# Office hours: reading two constants from fluorine lost in an exhaust line

**Lecturer:** The effluent of an SF₆/O₂ plasma enters an exhaust line cooled to 280 K. Fluorine atoms exchange quickly with oxygen and recombine slowly:

$$\mathrm{F+O_2\rightleftharpoons FO_2},\qquad \mathrm{F+FO_2\xrightarrow{\;k\;}F_2+O_2}.$$

Let $K=[\mathrm{FO_2}]/([\mathrm F][\mathrm{O_2}])$, a concentration constant with the unit cm³, and let $N=[\mathrm F]+[\mathrm{FO_2}]$ be the total carrier concentration. Your task is to find $K$ and $k$ from readings at the end of the line.

The model has these premises: the exchange stays at equilibrium, the slow step is the sole loss of carriers, and the gas moves as a plug at constant temperature and pressure. The inlet value $N_0$ and the transit time $t$ are the same in every run.

The following values are made for this exercise and rounded as data are. The inlet concentration is $N_0=$ 2 × 10¹¹ cm⁻³ and the transit time is $t=$ 0.5 s. Oxygen is given as $z=[\mathrm{O_2}]/x_0$, with $x_0=$ 1 × 10¹⁵ cm⁻³. The reading is the surviving fraction $r=N(t)/N_0$.

| Run | $z$ | $r$ |
|---|---:|---:|
| A | 0.1 | 0.561 |
| B | 0.3 | 0.387 |
| C | 0.8 | 0.347 |
| D | 2 | 0.398 |
| E | 5 | 0.543 |

The errors of $r$ are independent, with standard error $\sigma_r=$ 0.004, rounding included.

**Student:** Before I fit anything: oxygen is bound in FO₂. Why may I treat $[\mathrm{O_2}]$ as constant?

**Lecturer:** Count the oxygen fed as O₂ plus FO₂. Both reactions conserve that sum, so the free part differs from it by $[\mathrm{FO_2}]\le N_0$. In run A, which has the least oxygen, $N_0$ is 0.20 % of the feed. We set the free concentration equal to the fed one, with that bound on the difference.

## The loss law

**Student:** Then the slow step has rate $k[\mathrm F][\mathrm{FO_2}]$. Is that the loss rate of $N$?

**Lecturer:** It is half of it. The exchange turns one carrier into the other and cancels from the sum, while each slow event removes one F and one FO₂. With $u=K[\mathrm{O_2}]$, equilibrium gives

$$[\mathrm F]=\frac{N}{1+u},\qquad [\mathrm{FO_2}]=\frac{uN}{1+u},$$

and therefore

$$-\frac{dN}{dt}=2k[\mathrm F][\mathrm{FO_2}]=\frac{2ku}{(1+u)^2}N^2 .$$

**Student:** Oxygen is the catalyst here. Shouldn't more of it give more recombination?

**Lecturer:** The slow step needs both partners, and added oxygen turns F into FO₂. Use $4u=(1+u)^2-(1-u)^2$:

$$-\frac{dN}{dt}=\frac{kN^2}{2}\left[1-\left(\frac{1-u}{1+u}\right)^2\right].$$

The square is nonnegative and vanishes at $u=1$. At fixed $N$ the carrier loss thus peaks at $kN^2/2$, when $[\mathrm{O_2}]=1/K$ and the carriers are half F, half FO₂. The F₂ production rate there is $kN^2/4$, since one molecule forms for two carriers lost.

**Student:** Run C has the lowest surviving fraction. I could call it the peak and read off both constants.

**Lecturer:** Integrate first. Since $u$ is constant along the line,

$$\frac1{N(t)}-\frac1{N_0}=\frac{2ku}{(1+u)^2}\,t .$$

Multiply by $N_0$ and define $q=1/r-1$, $\theta=kN_0t$ and $\kappa=Kx_0$, so that $u=\kappa z$:

$$q=\frac{2\theta\kappa z}{(1+\kappa z)^2}.$$

Because $4u/(1+u)^2\le1$, one error-free reading gives the inequality $k\ge 2q/(N_0t)$. For run C the right side is 3.76 × 10⁻¹¹ cm³ s⁻¹. Equality requires $u=1$, and nothing places one of our five feeds there. Knowing $k$ wouldn't settle $K$ from one run either: $u$ and $1/u$ give the same $q$.

## A straight line from a peaked curve

**Student:** So I need a nonlinear fit with two unknowns.

**Lecturer:** Divide $z$ by $q$ and take the positive root:

$$Y=\sqrt{\frac zq}=\frac{1+\kappa z}{\sqrt{2\theta\kappa}}=A+Bz,$$

$$A=\frac1{\sqrt{2\theta\kappa}},\qquad B=\sqrt{\frac{\kappa}{2\theta}}.$$

The ratio and the product of the coefficients give

$$\kappa=\frac BA,\qquad \theta=\frac1{2AB}.$$

Two error-free runs at different $z$ fix the line, and with it both constants. The ambiguity between $u$ and $1/u$ is gone.

**Student:** Fine, but you took a reciprocal and a root. Equal errors in $r$ won't be equal errors in $Y$.

**Lecturer:** Correct, so we carry them through. From $q=1/r-1$ we have $dq=-dr/r^2$, and $r^2q=r(1-r)$. To first order,

$$dY=-\frac{Y}{2q}\,dq=\frac{Y}{2r(1-r)}\,dr,\qquad
\sigma_Y=\frac{Y\sigma_r}{2r(1-r)} .$$

The relative error of $Y$ is smallest at $r=1/2$, where $r(1-r)$ is largest. A line so short that $r$ approaches 1, or so long that $r$ approaches 0, makes it grow without bound at fixed $\sigma_r$.

Now minimise $\chi^2=\sum w_i(Y_i-A-Bz_i)^2$ with $w_i=1/\sigma_{Y,i}^2$, holding the weights at the values found from the readings. Define

$$H_n=\sum_i w_iz_i^n,\qquad G_n=\sum_i w_iz_i^nY_i,\qquad D=H_0H_2-H_1^2 .$$

Setting the derivatives with respect to $A$ and $B$ to zero gives $G_0=H_0A+H_1B$ and $G_1=H_1A+H_2B$. Their solution is

$$A=\frac{H_2G_0-H_1G_1}{D},\qquad B=\frac{H_0G_1-H_1G_0}{D}.$$

**Student:** I get $A=$ 0.3127 and $B=$ 0.4222. Hence $\kappa=$ 1.35 and $\theta=$ 3.79.

**Lecturer:** Restore the units:

$$K=\frac{\kappa}{x_0},\qquad k=\frac{\theta}{N_0t}.$$

This gives $K=$ 1.35 × 10⁻¹⁵ cm³ and $k=$ 3.79 × 10⁻¹¹ cm³ s⁻¹ at 280 K.

**Student:** A fit gives two numbers even when the model is wrong. Do these reproduce the readings?

**Lecturer:** Put them back into $r=1/(1+q)$:

| Run | $Y$ | $\sigma_Y$ | $r$ from the fit |
|---|---:|---:|---:|
| A | 0.3575 | 0.0029 | 0.557 |
| B | 0.4352 | 0.0037 | 0.392 |
| C | 0.6520 | 0.0058 | 0.346 |
| D | 1.1499 | 0.0096 | 0.401 |
| E | 2.4374 | 0.0196 | 0.540 |

Each reading lies within two standard errors of its fitted value. The sum is $\chi^2=$ 3.19. For a correct linear model with Gaussian errors and known weights, five readings and two parameters give $\chi^2$ a mean of 3 and a standard deviation of $\sqrt6$. Our value lies within one standard deviation of that mean, so the readings give no ground to reject the model.

The plot below shows the readings with the fitted $r$ as a function of $z$, for $\kappa=$ 1.35 and $\theta=$ 3.79 held fixed. The curve has its minimum at $u=1$, that is at $z=1/\kappa=$ 0.741, a little below the feed of run C. It rises on both sides, so a single value of $r$ above the minimum belongs to two oxygen feeds.

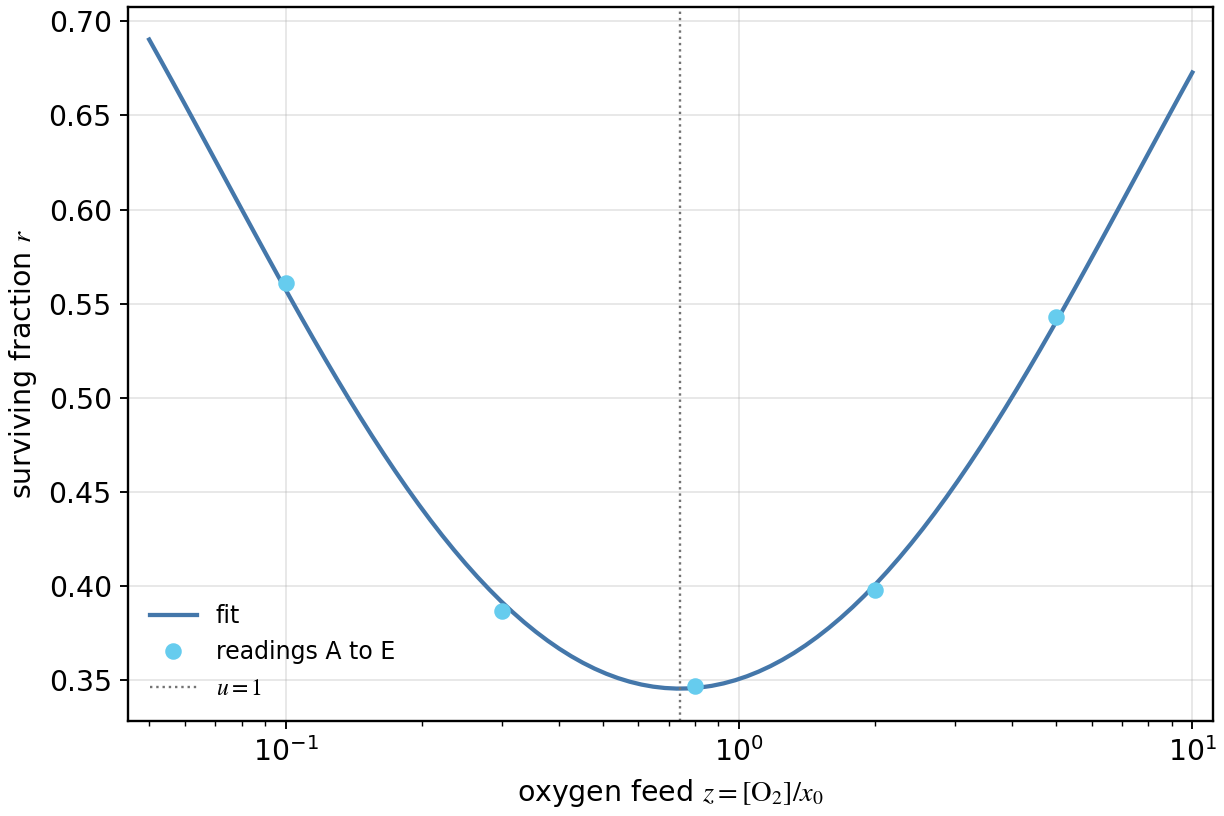

## From reading errors to parameter errors

**Student:** Can I take the errors of $A$ and $B$ and add their relative squares?

**Lecturer:** Both come from the same readings, so you need their covariance. The solution is linear in $Y_i$:

$$\delta A=\sum_i\frac{w_i(H_2-H_1z_i)}{D}\delta Y_i,\qquad
\delta B=\sum_i\frac{w_i(H_0z_i-H_1)}{D}\delta Y_i .$$

Independent errors have variances $1/w_i$. Squaring, multiplying and summing gives

$$\operatorname{var}A=\frac{H_2}{D},\qquad \operatorname{var}B=\frac{H_0}{D},\qquad \operatorname{cov}(A,B)=-\frac{H_1}{D}.$$

The covariance is negative because every $z_i$ is positive. Next, $\ln\kappa=\ln B-\ln A$ and $\ln\theta=-\ln A-\ln B-\ln2$, so to first order

$$\sigma_{\ln\kappa}^2=\frac{H_2}{DA^2}+\frac{H_0}{DB^2}+\frac{2H_1}{DAB},$$

$$\sigma_{\ln\theta}^2=\frac{H_2}{DA^2}+\frac{H_0}{DB^2}-\frac{2H_1}{DAB}.$$

The readings contribute 1.3 % to the error of $K$ and 0.75 % to that of $k$. The product $AB$ is better determined than the ratio $B/A$, since opposite errors of $A$ and $B$ partly cancel in the product and reinforce each other in the ratio.

**Student:** That assumes a perfect flow meter and a perfect inlet concentration. I don't believe in either.

**Lecturer:** Then give them errors, again made for the exercise. Let $N_0$ have a relative standard error of 5 %, $t$ one of 2 %, and the common oxygen scale $x_0$ one of 1 %. Take them as independent of one another and of the readings. Each scale is shared by all five runs, so the fit of $\kappa$ and $\theta$ doesn't change with it. The unit conversions do:

$$\delta\ln K=\delta\ln\kappa-\delta\ln x_0,\qquad
\delta\ln k=\delta\ln\theta-\delta\ln N_0-\delta\ln t .$$

Adding independent variances gives relative standard errors of 1.7 % for $K$ and 5.4 % for $k$. An error in the oxygen scale leaves $k$ untouched, and an error in $N_0$ leaves $K$ untouched. Because a common scale error doesn't bend the line, a good $\chi^2$ can't reveal it.

## The peak, with its error

**Student:** Now the peak loss at the inlet concentration. It is $kN_0^2/2$, so I combine the error of $k$ with twice the error of $N_0$ and get 11 %.

**Lecturer:** That treats $k$ and $N_0$ as independent, but you obtained $k$ by dividing by $N_0$. Substitute before you propagate:

$$L_{\max}=\frac{kN_0^2}{2}=\frac{\theta N_0}{2t}.$$

One power of $N_0$ remains. The relative variance is therefore

$$\sigma_{\ln L}^2=\sigma_{\ln\theta}^2+\sigma_{\ln N_0}^2+\sigma_{\ln t}^2,$$

which gives 5.4 %. The peak carrier loss is $L_{\max}=$ 7.57 × 10¹¹ cm⁻³ s⁻¹.

**Student:** And the oxygen setting that produces it?

**Lecturer:** It is $[\mathrm{O_2}]=1/K=$ 7.41 × 10¹⁴ cm⁻³. For an ideal gas this is a partial pressure

$$p_{\mathrm{O_2}}=\frac{k_{\mathrm B}T}{K},$$

or 2.86 Pa at 280 K. With $T$ taken as error-free, its relative standard error is that of $K$, 1.7 %.

**Student:** So if $K$ is off by that much, I miss the peak.

**Lecturer:** You miss its position, but look at the cost in rate. If the true $K$ is $(1+\delta)$ times your estimate, your setting has $u=1+\delta$. The bracket in the loss law then gives the lost fraction of the peak rate:

$$1-\frac{4u}{(1+u)^2}=\left(\frac{\delta}{2+\delta}\right)^2 .$$

For $\delta$ equal to one standard error of $K$, this is 6.8 × 10⁻⁵. The first-order term vanishes at the maximum, so an error in the oxygen setting enters the rate as its square. An error in $k$ enters $kN^2/2$ in full proportion at a prescribed $N$.